# Kinetic coupling of the two O–H bonds in H₂O from the bond-vector operator

## Problem

A triatomic molecule A–B–C consists of three point masses $m_A$, $m_B$, $m_C$ at positions $\mathbf R_A$, $\mathbf R_B$, $\mathbf R_C$. They move nonrelativistically on a single potential surface. The bond (valence) vectors point away from the central atom:

$$\mathbf r_1=\mathbf R_A-\mathbf R_B,\qquad \mathbf r_2=\mathbf R_C-\mathbf R_B .$$

Their lengths are $r_1$ and $r_2$, and the angle between them is $\theta$. For H₂O, A and C are hydrogen and B is oxygen. Take the model potential

$$V=\tfrac12k\,(s_1^2+s_2^2)+\tfrac12k_\theta s_3^2,$$

with $s_1=r_1-r_e$, $s_2=r_2-r_e$ and $s_3=\theta-\theta_e$. It has no cross terms, so any coupling between these coordinates comes from the kinetic energy.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Hydrogen mass | $m_H$ | 1.007825 amu | given |
| Oxygen mass | $m_O$ | 15.994915 amu | given |
| Equilibrium angle | $\theta_e$ | 104.5° | given |
| Equilibrium bond length | $r_e$ | 1.0 Å | assumed |
| Stretching force constant | $k$ | 800 N/m | assumed |
| Bending force constant | $k_\theta$ | 7 × 10⁻¹⁹ J | assumed |
| Bond anharmonicity (part 5) | $\chi$ | 90 cm⁻¹ | assumed |

Results that rest on the assumed parameters belong to the model. Angles in formulas are in radians, and an angular frequency $\omega$ corresponds to the wavenumber $\tilde\nu=\omega/(2\pi c)$.

1. Separate the centre of mass and write the kinetic energy in the momenta conjugate to $\mathbf r_1$ and $\mathbf r_2$.
2. Reduce the operator to $r_1$, $r_2$, $\theta$ for total angular momentum $J=0$.
3. Evaluate its coefficients for H₂O at equilibrium.
4. Find the harmonic splitting of the two stretching modes, with and without the coupling to the bend.
5. Treat the bonds as coupled anharmonic local modes. Find the splitting of the lowest pair of levels with one, two and three stretching quanta, and the time in which one quantum passes from one bond to the other.

## Solution

### 1. The operator in bond vectors

Let $m=m_A+m_B+m_C$ and $\mathbf R=(m_A\mathbf R_A+m_B\mathbf R_B+m_C\mathbf R_C)/m$. Define $\mathbf P=-i\hbar\nabla_{\mathbf R}$ and $\mathbf P_j=-i\hbar\nabla_j$, where $\nabla_j$ is the gradient with respect to $\mathbf r_j$. The chain rule gives the momenta of the atoms:

$$\mathbf p_A=\mathbf P_1+\frac{m_A}{m}\mathbf P,\qquad \mathbf p_C=\mathbf P_2+\frac{m_C}{m}\mathbf P,\qquad \mathbf p_B=-\mathbf P_1-\mathbf P_2+\frac{m_B}{m}\mathbf P .$$

Insert these in $\sum_X\mathbf p_X^2/(2m_X)$. The terms linear in $\mathbf P$ add up to $\mathbf P\cdot(\mathbf P_1+\mathbf P_2-\mathbf P_1-\mathbf P_2)/m=0$. The quadratic terms give the translational energy $\mathbf P^2/(2m)$, which separates. What remains is

$$T=\frac{\mathbf P_1^2}{2m_A}+\frac{\mathbf P_2^2}{2m_C}+\frac{(\mathbf P_1+\mathbf P_2)^2}{2m_B}=\frac12\sum_{i,j=1}^{2}M_{ij}\,\mathbf P_i\cdot\mathbf P_j, \tag{1}$$

with the constant matrix

$$M_{11}=\frac1{\mu_1}=\frac1{m_A}+\frac1{m_B},\qquad M_{22}=\frac1{\mu_2}=\frac1{m_C}+\frac1{m_B},\qquad M_{12}=M_{21}=\frac1{m_B}. \tag{2}$$

The off-diagonal element comes from the recoil of the central atom, which carries the momentum $-(\mathbf P_1+\mathbf P_2)$ in the centre-of-mass frame.

### 2. Reduction to J = 0

Polyspherical coordinates describe each vector of a set by its length and its spherical angles. For two vectors, put the body-fixed $z$ axis along $\mathbf r_2$ and put $\mathbf r_1$ in the $xz$ half-plane with $x>0$. Three Euler angles orient this frame, and $\theta$ is the polar angle of $\mathbf r_1$. The internal coordinates are $q=(r_1,r_2,\theta)$, with $r_1,r_2>0$ and $0<\theta<\pi$.

A state with $J=0$ is invariant under a common rotation of both vectors, so it is a function $\psi(q)$. Integration over the Euler angles turns $d^3r_1\,d^3r_2$ into $8\pi^2\rho\,dr_1\,dr_2\,d\theta$, where

$$\rho=r_1^2r_2^2\sin\theta .$$

We absorb $8\pi^2$ in the normalisation and take wavefunctions for which the surface terms vanish on integration by parts. One such integration in the Cartesian components turns the integrand of $\langle\phi|T|\psi\rangle$ into $(\hbar^2/2)\sum_{ij}M_{ij}\nabla_i\phi^*\cdot\nabla_j\psi$. With $\partial_\alpha=\partial/\partial q_\alpha$, the chain rule reads $\nabla_j\psi=\sum_\alpha(\nabla_jq_\alpha)\,\partial_\alpha\psi$, and therefore

$$\langle\phi|T|\psi\rangle=\frac{\hbar^2}{2}\int\sum_{\alpha\beta}(\partial_\alpha\phi^*)\,G_{\alpha\beta}\,(\partial_\beta\psi)\,\rho\,dr_1\,dr_2\,d\theta, \tag{3}$$

$$G_{\alpha\beta}=\sum_{ij}M_{ij}\,\nabla_iq_\alpha\cdot\nabla_jq_\beta . \tag{4}$$

Equation (3) gives the kinetic matrix of a variational calculation from the first derivatives of the basis functions.

**Gradients.** With $\mathbf e_j=\mathbf r_j/r_j$ we have $\nabla_1r_1=\mathbf e_1$, $\nabla_2r_2=\mathbf e_2$ and $\nabla_1r_2=\nabla_2r_1=0$. Differentiating $\cos\theta=\mathbf e_1\cdot\mathbf e_2$ gives $\nabla_1\cos\theta=(\mathbf e_2-\cos\theta\,\mathbf e_1)/r_1$, and likewise with the labels exchanged. Hence $\nabla_j\theta=\mathbf u_j/r_j$, where

$$\mathbf u_1=\frac{\cos\theta\,\mathbf e_1-\mathbf e_2}{\sin\theta},\qquad \mathbf u_2=\frac{\cos\theta\,\mathbf e_2-\mathbf e_1}{\sin\theta}.$$

The scalar products needed in (4) are

$$\mathbf u_j\cdot\mathbf u_j=1,\qquad \mathbf e_j\cdot\mathbf u_j=0,\qquad \mathbf e_1\cdot\mathbf u_2=\mathbf e_2\cdot\mathbf u_1=-\sin\theta,\qquad \mathbf u_1\cdot\mathbf u_2=-\cos\theta .$$

**The G matrix.** For the stretch–bend element, (4) gives $G_{r_1\theta}=M_{11}\,\mathbf e_1\cdot\mathbf u_1/r_1+M_{12}\,\mathbf e_1\cdot\mathbf u_2/r_2$. The first term vanishes, so the length that appears is that of the other bond. The six independent elements are

$$
\begin{aligned}
G_{r_1r_1}&=\frac1{\mu_1}, \qquad G_{r_2r_2}=\frac1{\mu_2}, \qquad G_{r_1r_2}=\frac{\cos\theta}{m_B},\\
G_{r_1\theta}&=-\frac{\sin\theta}{m_Br_2}, \qquad G_{r_2\theta}=-\frac{\sin\theta}{m_Br_1},\\
G_{\theta\theta}&=\frac1{\mu_1r_1^2}+\frac1{\mu_2r_2^2}-\frac{2\cos\theta}{m_Br_1r_2}.
\end{aligned}\tag{5}
$$

**The operator.** Since $T$ commutes with rotations, $T\psi$ is again a $J=0$ function and is fixed by the matrix elements (3). Integrating (3) by parts in $q$ gives

$$T=-\frac{\hbar^2}{2\rho}\sum_{\alpha\beta}\partial_\alpha\,\rho\,G_{\alpha\beta}\,\partial_\beta=-\frac{\hbar^2}{2}\Big[\sum_{\alpha\beta}G_{\alpha\beta}\,\partial_\alpha\partial_\beta+\sum_\beta b_\beta\,\partial_\beta\Big], \tag{6}$$

where $b_\beta=\rho^{-1}\sum_\alpha\partial_\alpha(\rho\,G_{\alpha\beta})$. In $b_{r_1}$, the $r_2$ derivative contributes $2\cos\theta/(m_Br_2)$ and the $\theta$ derivative cancels it. In $b_\theta$, each radial derivative contributes $-2\sin\theta/(m_Br_1r_2)$, and the $\theta$ derivative contributes $G_{\theta\theta}\cot\theta+2\sin\theta/(m_Br_1r_2)$. Thus

$$b_{r_1}=\frac{2}{\mu_1r_1},\qquad b_{r_2}=\frac{2}{\mu_2r_2},\qquad b_\theta=G_{\theta\theta}\cot\theta-\frac{2\sin\theta}{m_Br_1r_2}.$$

No expansion in the displacements has been made, so (5) and (6) hold for vibrations of any amplitude within the stated coordinate ranges.

### 3. Coefficients for H₂O

Both bonds have the reduced mass $\mu=m_Hm_O/(m_H+m_O)$, which is 0.94809 amu or 1.5743 × 10⁻²⁷ kg. At equilibrium, $\cos\theta_e$ = −0.2504 and $\sin\theta_e$ = 0.9681. Equation (5) gives:

| Element | Formula at equilibrium | Value |
|---|---|---|
| $G_{r_1r_1}=G_{r_2r_2}$ | $1/\mu$ | 1.0548 amu⁻¹ |
| $G_{r_1r_2}$ | $\cos\theta_e/m_O$ | −0.01565 amu⁻¹ |
| $G_{r_1\theta}=G_{r_2\theta}$ | $-\sin\theta_e/(m_Or_e)$ | −0.06053 amu⁻¹ Å⁻¹ |
| $G_{\theta\theta}$ | $2(1/\mu-\cos\theta_e/m_O)/r_e^2$ | 2.1408 amu⁻¹ Å⁻² |

Define the dimensionless kinetic coupling of the bonds as

$$g=\frac{G_{r_1r_2}}{G_{r_1r_1}}=\frac{m_H\cos\theta_e}{m_H+m_O}. \tag{7}$$

Its value, $g$ = −0.01484, follows from the given masses and angle and contains no assumed parameter. By (7), $g$ vanishes for perpendicular bonds and is negative for an obtuse angle.

### 4. Harmonic splitting

The harmonic model is defined by freezing $G_{\alpha\beta}$ and $\rho$ in (6) at equilibrium and letting each $s_\alpha$ range over the real line. With $p_\alpha=-i\hbar\,\partial/\partial s_\alpha$,

$$H=\tfrac12\sum_{\alpha\beta}G_{\alpha\beta}\,p_\alpha p_\beta+V . \tag{8}$$

The equations of motion are $\dot s=Gp$ and $\dot p=-Fs$, with $F=\mathrm{diag}(k,k,k_\theta)$. The squared normal frequencies are therefore the eigenvalues of $GF$.

An uncoupled bond has $\omega_0=\sqrt{k/\mu}$. With $k$ = 800 N/m and $\mu$ = 1.5743 × 10⁻²⁷ kg, this is $\omega_0$ = 7.1285 × 10¹⁴ s⁻¹, or $\tilde\nu_0$ = 3784.4 cm⁻¹.

The orthogonal transformation $s_\pm=(s_1\pm s_2)/\sqrt2$ leaves $F$ unchanged and gives

$$G_{\pm\pm}=\frac{1\pm g}{\mu},\qquad G_{+\theta}=\sqrt2\,G_{r_1\theta},\qquad G_{+-}=G_{-\theta}=0 .$$

**Without the bend coupling.** Setting $G_{+\theta}=0$ leaves

$$\omega_\pm^2=\omega_0^2\,(1\pm g),\qquad \omega_\theta^2=k_\theta G_{\theta\theta}. \tag{9}$$

The symmetric stretch lies at 3756.2 cm⁻¹, the antisymmetric stretch at 3812.4 cm⁻¹ and the bend at 1594.8 cm⁻¹. Because $g<0$, the antisymmetric stretch is the higher of the two stretches, by 56.2 cm⁻¹.

**With the bend coupling.** The antisymmetric stretch keeps its frequency, since $G_{-\theta}=0$. The symmetric block of $GF$ has the secular equation

$$(\omega^2-\omega_+^2)(\omega^2-\omega_\theta^2)=W,\qquad W=2kk_\theta\,G_{r_1\theta}^2 .$$

Its roots, with the upper sign for the stretch and the lower sign for the bend, are

$$\omega^2=\tfrac12(\omega_+^2+\omega_\theta^2)\pm\sqrt{\tfrac14(\omega_+^2-\omega_\theta^2)^2+W}. \tag{10}$$

The inputs are $\omega_+^2$ = 5.0061 × 10²⁹ s⁻², $\omega_\theta^2$ = 9.0246 × 10²⁸ s⁻² and $W$ = 1.488 × 10⁵⁶ s⁻⁴. The symmetric stretch rises by 1.4 cm⁻¹ to 3757.6 cm⁻¹, and the bend falls to 1591.6 cm⁻¹. The stretch splitting of the harmonic model becomes **54.8 cm⁻¹**.

### 5. Coupled local modes

The local-mode model rests on four premises:

- The bend is left out, and $G_{r_1r_2}$ keeps its equilibrium value.
- Each bond has the levels $hc\,[\tilde\nu_0(n+\tfrac12)-\chi(n+\tfrac12)^2]$, used here for $n\le3$.
- The bond momenta have harmonic-oscillator matrix elements, $p_j=i\sqrt{\hbar\mu\omega_0/2}\,(a_j^\dagger-a_j)$, where $a_j$ lowers the quantum number $n_j$ of bond $j$.
- Terms that change the total number of quanta $v=n_1+n_2$ are dropped.

The element $G_{r_1r_2}$ occurs twice in the sum (8), so the coupling term is

$$G_{r_1r_2}\,p_1p_2=\frac{g\hbar\omega_0}{2}\left(a_1^\dagger a_2+a_1a_2^\dagger-a_1^\dagger a_2^\dagger-a_1a_2\right).$$

The last two products change $v$ by two and are dropped. Measured from the ground state, the Hamiltonian is then

$$\frac{H}{hc}=\sum_{j=1}^2\left[\tilde\nu_0n_j-\chi\,n_j(n_j+1)\right]+\lambda\,(a_1^\dagger a_2+a_1a_2^\dagger),\qquad \lambda=\frac{g\tilde\nu_0}{2}. \tag{11}$$

The local-mode coupling constant is **$\lambda$ = -28.08 cm⁻¹**.

Exchange of the bonds commutes with (11). For $n_1\ne n_2$ we therefore use the states $|n_1n_2\rangle_\pm=(|n_1n_2\rangle\pm|n_2n_1\rangle)/\sqrt2$. Let $E_{v\pm}$ be the lowest level of each symmetry with $v$ quanta, as a wavenumber, and let $\Delta_v=E_{v-}-E_{v+}$.

**One quantum.** The states $|10\rangle_\pm$ are eigenstates, with

$$E_{1\pm}=\tilde\nu_0-2\chi\pm\lambda,\qquad \Delta_1=-2\lambda .$$

This splitting equals the term of first order in $g$ of $\tilde\nu_0(\sqrt{1-g}-\sqrt{1+g})$, which is the splitting given by (9).

A molecule prepared in $|10\rangle$ is an equal superposition of the two eigenstates. At time $t$ it is found in $|01\rangle$ with probability $\sin^2(2\pi c\lambda t)$. The transfer is first complete at $t=1/(4c|\lambda|)$, which is **297 fs**.

**Two quanta.** The state $|20\rangle_-$ has no partner of its symmetry and stays at $2\tilde\nu_0-6\chi$. Since $\langle20|a_1^\dagger a_2|11\rangle=\sqrt2$, the symmetric block in the basis $|20\rangle_+$, $|11\rangle$ is

$$\begin{pmatrix}2\tilde\nu_0-6\chi&2\lambda\\2\lambda&2\tilde\nu_0-4\chi\end{pmatrix}.$$

Its lower eigenvalue gives

$$E_{2+}=2\tilde\nu_0-5\chi-\sqrt{\chi^2+4\lambda^2},\qquad \Delta_2=\sqrt{\chi^2+4\lambda^2}-\chi .$$

**Three quanta.** The required elements are $\langle30|a_1^\dagger a_2|21\rangle=\sqrt3$ and $\langle21|a_1^\dagger a_2|12\rangle=2$. In the basis $|30\rangle_\pm$, $|21\rangle_\pm$ the two blocks are

$$\begin{pmatrix}3\tilde\nu_0-12\chi&\sqrt3\,\lambda\\\sqrt3\,\lambda&3\tilde\nu_0-8\chi\pm2\lambda\end{pmatrix},$$

with the lower eigenvalues

$$E_{3\pm}=3\tilde\nu_0-10\chi\pm\lambda-\sqrt{(2\chi\pm\lambda)^2+3\lambda^2}.$$

Inserting $\tilde\nu_0$, $\lambda$ and the assumed $\chi$ = 90 cm⁻¹ gives the levels of the model:

| $v$ | $E_{v+}$ (cm⁻¹) | $E_{v-}$ (cm⁻¹) | $\Delta_v$ (cm⁻¹) |
|---|---|---|---|
| 1 | 3576.3 | 3632.5 | 56.2 |
| 2 | 7012.7 | 7028.8 | 16.1 |
| 3 | 10265.6 | 10267.6 | 2.0 |

The splitting falls from $v=1$ to $v=3$ although $\lambda$ is the same in all three blocks. Expanding the closed forms to leading order in $\lambda/\chi$ gives

$$\Delta_1=-2\lambda,\qquad \Delta_2\simeq\frac{2\lambda^2}{\chi},\qquad \Delta_3\simeq-\frac{3\lambda^3}{4\chi^2}.$$

The power of $\lambda$ equals $v$ because the recoil term of (1), in the form (11), moves one quantum at a time. It takes $v$ steps to connect $|v0\rangle$ with $|0v\rangle$, and the anharmonicity detunes the intermediate states by $2\chi$ for $v=2$ and by $4\chi$ for $v=3$.

The three splittings lie close to the harmonic value $-2\lambda$ when $\chi\ll|\lambda|$ and fan out as the anharmonicity grows, with $\Delta_1$ staying constant while $\Delta_2$ and $\Delta_3$ come to fall as $1/\chi$ and $1/\chi^2$. The figure shows the closed forms and the leading-order expressions against $\chi$ on logarithmic axes, at fixed $\lambda$ = -28.08 cm⁻¹. At the assumed $\chi$ = 90 cm⁻¹, the splittings $\Delta_2$ and $\Delta_3$ are already near their leading-order values.

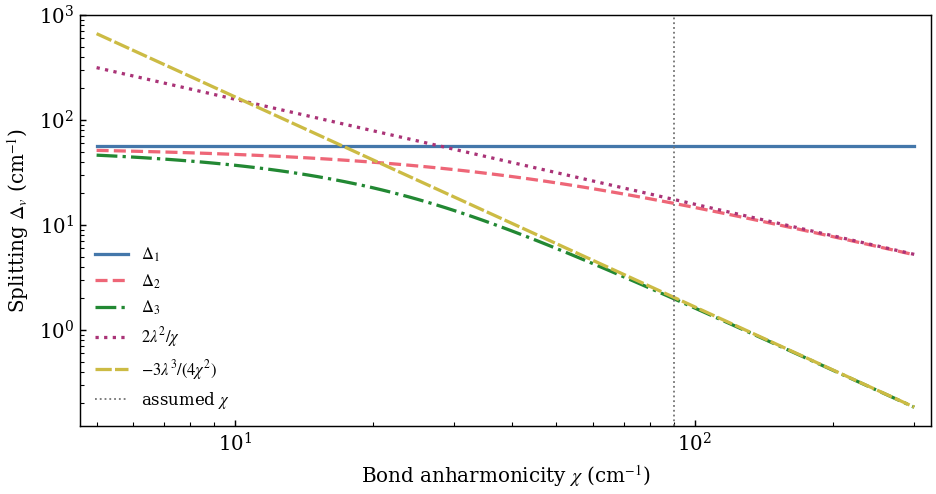

